# Band crossings and energy-ordered interpolation

A band calculation returns eigenvalues at mesh points, sorted by energy. Joining the lowest value at one point to the lowest at the next replaces a crossing by two bands that never meet. This tutorial derives the false gap, the error in each band integral, and the error that remains when a Fermi level cuts the bands. The setting is a pair of crossing d bands on a symmetry line of bcc molybdenum, represented by a linear two-band model.

## 1. Premises and conventions

**The crossing.** Let $k$ be the wavevector along the line, measured from the left end of one mesh interval of length $h$. The two states belong to different irreducible representations of the symmetry group of the line. The Hamiltonian is invariant under that group, so its matrix element between them vanishes. The two bands therefore do not repel and can cross. The crossing lies at $k=x$, with $0<x<h$.

**Linear bands.** Inside the interval both bands are straight:

$$
E_1(k)=E_0+a_1(k-x),\qquad E_2(k)=E_0+a_2(k-x),\qquad a_1>a_2 .
$$

Define half the slope difference and the mean slope,

$$
v=\frac{a_1-a_2}{2}>0,\qquad w=\frac{a_1+a_2}{2}.
$$

Then $a_1=w+v$ and $a_2=w-v$. Sorting the two energies at each $k$ gives

$$
E_\mp(k)=E_0+w(k-x)\mp v|k-x| ,
$$

where the upper sign belongs to the lower band.

**The interpolation.** Each sorted band is sampled at $k=0$ and $k=h$ and joined by a straight line. This is the one-dimensional form of linear tetrahedron interpolation.

**Removing the common part.** Linear interpolation is a linear operation on the sampled values, and it reproduces a straight line without error. The part $E_0+w(k-x)$ thus drops out of every difference between interpolated and true energy at a given $k$. It also drops out of the separation of the two bands at a given $k$. For these quantities it suffices to set $E_0=w=0$ and study

$$
\varepsilon_\mp(k)=\mp v|k-x| .
$$

**Integrals.** A band integral is $\int_0^h \varepsilon\,dk$, per spin and without a factor $1/2\pi$. Its unit is energy times inverse length. The sign of an error is interpolated minus true.

## 2. The false gap

The sampled values of the lower band are $-vx$ at $k=0$ and $-v(h-x)$ at $k=h$. The line through them is

$$
\tilde\varepsilon_-(k)=-v\left[x+(h-2x)\frac{k}{h}\right],
$$

and the upper band gives $\tilde\varepsilon_+(k)=-\tilde\varepsilon_-(k)$. Their separation is

$$
\tilde\Delta(k)=2v\left[x+(h-2x)\frac{k}{h}\right].
$$

This function is linear in $k$ and runs from $2vx$ to $2v(h-x)$. A linear function on a closed interval takes its minimum at an end, so

$$
\boxed{\;\tilde\Delta_{\min}=2v\min(x,h-x)\le vh\;}
$$

The bound follows because the smaller of two lengths that add up to $h$ is at most $h/2$. Equality requires $x=h/2$.

The minimum sits at the mesh point nearer to the crossing. At the crossing itself, where the true separation is zero, the interpolated one is

$$
\tilde\Delta(x)=2v\left[x+\frac{(h-2x)x}{h}\right]=\frac{4v\,x(h-x)}{h}.
$$

## 3. The error in each band integral

Subtract the true lower band from its interpolant. For $k\le x$, where $\varepsilon_-=-v(x-k)$,

$$
\tilde\varepsilon_- -\varepsilon_-
=-vx-v\frac{(h-2x)k}{h}+vx-vk
=-\frac{2v(h-x)}{h}\,k .
$$

For $k\ge x$, where $\varepsilon_-=-v(k-x)$,

$$
\tilde\varepsilon_- -\varepsilon_-
=-vx-vk+\frac{2vxk}{h}+vk-vx
=-\frac{2vx}{h}\,(h-k).
$$

The error is a triangle. It vanishes at both mesh points and has depth $2vx(h-x)/h$ at the crossing. Its area is half the base $h$ times this depth, so

$$
\boxed{\;\delta I_-=-v\,x(h-x),\qquad \delta I_+=+v\,x(h-x)\;}
$$

The second result follows from $\tilde\varepsilon_+-\varepsilon_+=-(\tilde\varepsilon_--\varepsilon_-)$. The lower band integral falls and the upper one rises by the same amount.

Since $h^2/4-x(h-x)=(h/2-x)^2\ge0$, the magnitude of each error is at most $vh^2/4$. The bound on the false gap shrinks as $h$, and the bound on the integral error as $h^2$.

**A remedy.** If the end values are joined by their symmetry label instead of their energy order, each interpolant passes through two points of one straight band. It then coincides with that band, and both errors vanish within the premises.

## 4. When the errors cancel

### Fixed occupations

Give the lower and upper band constant occupations $f_-$ and $f_+$ throughout the interval. The error of the summed band energy is

$$
\delta E=f_-\,\delta I_-+f_+\,\delta I_+=(f_+-f_-)\,v\,x(h-x).
$$

It vanishes if and only if $f_+=f_-$. Both bands filled is one such case, and both empty is another. With the lower band filled and the upper one empty, the full error $-v\,x(h-x)$ remains.

### A Fermi level that cuts the bands

In a metal the occupations follow from the Fermi level $\mu$. Take zero temperature, $w=0$, and measure $\mu$ from the crossing energy. The suitable quantity at fixed $\mu$ is the band part of the grand potential,

$$
\Omega(\mu)=\sum_{\text{bands}}\int_0^h \min(\varepsilon-\mu,\,0)\,dk .
$$

Write $m=\min(x,h-x)$ and $M=h-m$, so that $mM=x(h-x)$. One true straight band covers the energies from $-vm$ to $vM$, the other those from $-vM$ to $vm$. Each has $1/v$ states per unit energy in this measure.

**Range 1: $|\mu|\le vm$.** Both true bands are partly filled. Integrating over energy from the bottom of each band to $\mu$ gives

$$
\Omega_{\text{true}}=-\frac{(\mu+vm)^2+(\mu+vM)^2}{2v}
=-\frac{\mu^2}{v}-\mu h-\frac{v(m^2+M^2)}{2}.
$$

The interpolated lower band is full and the upper one empty, so

$$
\Omega_{\text{int}}=-\frac{vh^2}{2}-\mu h .
$$

With $h^2-m^2-M^2=2mM$ the difference is

$$
\delta\Omega=-v\,mM+\frac{\mu^2}{v}.
$$

**Range 2: $vm\le\mu\le vM$, with $m<M$.** One true band is now full and the other partly filled:

$$
\Omega_{\text{true}}=-\frac{(\mu+vm)^2}{2v}-\frac{v(M^2-m^2)}{2}-\mu h .
$$

The interpolated upper band spreads the length $h$ evenly over the energies from $vm$ to $vM$. Its density of states is $h/[v(M-m)]$, hence

$$
\Omega_{\text{int}}=-\frac{vh^2}{2}-\mu h-\frac{h(\mu-vm)^2}{2v(M-m)} .
$$

Set $s=\mu/v-m$ and use $h=M+m$. The terms of the difference, divided by $v$, collect as follows:

- constant: $-\dfrac{h^2}{2}+\dfrac{M^2-m^2}{2}+2m^2=-hm+2m^2=-m(M-m)$
- linear: $2ms$
- quadratic: $\dfrac{s^2}{2}\left(1-\dfrac{h}{M-m}\right)=-\dfrac{m\,s^2}{M-m}$

They form a complete square:

$$
\delta\Omega=-\frac{vm}{M-m}\,(M-m-s)^2=-\frac{vm\,(M-\mu/v)^2}{M-m}.
$$

**Negative $\mu$.** For any real $y$, $\min(-y,0)=\min(y,0)-y$. Both the true and the interpolated pair of bands are symmetric under $\varepsilon\to-\varepsilon$, so both obey $\Omega(-\mu)=\Omega(\mu)+2h\mu$. The extra term cancels in the difference, and $\delta\Omega$ is even in $\mu$.

**Range 3: $|\mu|\ge vM$.** Both bands are full, with $\Omega=-2h\mu$, or both are empty, with $\Omega=0$. The true and interpolated values agree.

Together,

$$
\boxed{\;
\delta\Omega=
\begin{cases}
-v\,mM+\mu^2/v, & |\mu|\le vm\\[4pt]
-\dfrac{vm\,(M-|\mu|/v)^2}{M-m}, & vm\le|\mu|\le vM,\ m<M\\[8pt]
0, & |\mu|\ge vM
\end{cases}}
$$

For $|\mu|<vM$ the error is negative. In range 1, $\mu^2/v\le vm^2\le v\,mM$. Equality throughout would need $m=M$ and $|\mu|=vM$, which lies outside the condition. In range 2 the square is positive. At a fixed Fermi level the cancellation is therefore complete exactly when both bands are full or both are empty in the interval.

**Density of states.** The number of occupied states is $N=-d\Omega/d\mu$. For $|\mu|<vm$ the true value is $h+2\mu/v$, while the interpolated one stays at $h$. The true density of states is $2/v$, and the interpolated one is zero: the interval looks insulating.

## 5. Numerical illustration: a model d-band crossing on Γ–H

The model takes the bcc lattice of molybdenum and two crossing d bands on the line from Γ to H. For a conventional cube edge $a$ this line has length $L=2\pi/a$. The following parameters are assumed, and the results belong to the model:

- cube edge $a=$ 3 Å
- slopes $\pm v$ with $v=$ 3 eV Å
- crossing at the fraction 0.43 of the line, counted from Γ
- Fermi level $\mu=$ 0.1 eV above the crossing energy

The line is divided into $n$ equal intervals, so $h=L/n$. The bands are taken as straight within the crossing interval of the coarsest mesh. The position $x/h$ is the fractional part of $n$ times the crossing fraction.

For $n=$ 10 the interval length is $h=$ 0.209 Å⁻¹, and the crossing sits at $x/h=$ 0.300. The false gap is

$$
2v\min(x,h-x)=0.377\ \text{eV},
$$

and the lower band integral changes by

$$
-v\,x(h-x)=−0.0276\ \text{eV Å}^{-1}.
$$

Division of this change by $L$ gives the contribution of this interval to the error in the mean energy of the lower band along the line. The table repeats the calculation on finer meshes. Its last column applies the result for $\delta\Omega$ at the assumed Fermi level.

| $n$ | $x/h$ | false gap (eV) | bound $vh$ (eV) | $\delta I_-/L$ (meV) | $\delta\Omega/L$ (meV) |
|---|---|---|---|---|---|
| 10 | 0.300 | 0.377 | 0.628 | −13.2 | −11.6 |
| 20 | 0.600 | 0.251 | 0.314 | −3.77 | −2.18 |
| 40 | 0.200 | 0.0628 | 0.157 | −0.628 | −0.0349 |

On the two coarser meshes the Fermi level lies inside the false gap, so range 1 applies and the crossing interval contributes no states at $\mu$. On the finest mesh the Fermi level cuts the interpolated upper band, and range 2 applies.

The interpolated bands stay apart throughout the interval, although the true bands cross at $x/h=$ 0.300; their separation is smallest at the left mesh point, where it equals the false gap of 0.377 eV. The plot shows both pairs of bands in the crossing interval of the coarsest mesh, with $n=$ 10, $h=$ 0.209 Å⁻¹ and $v=$ 3 eV Å.

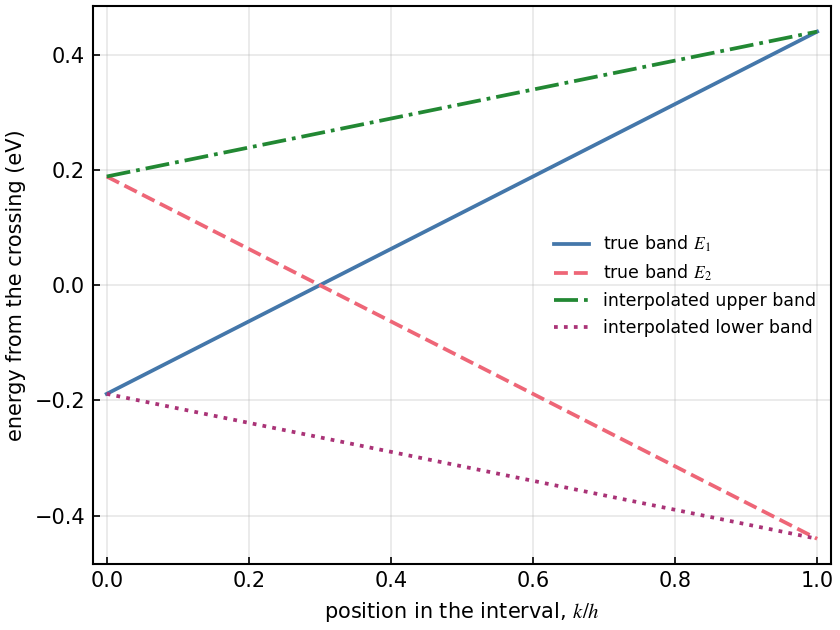

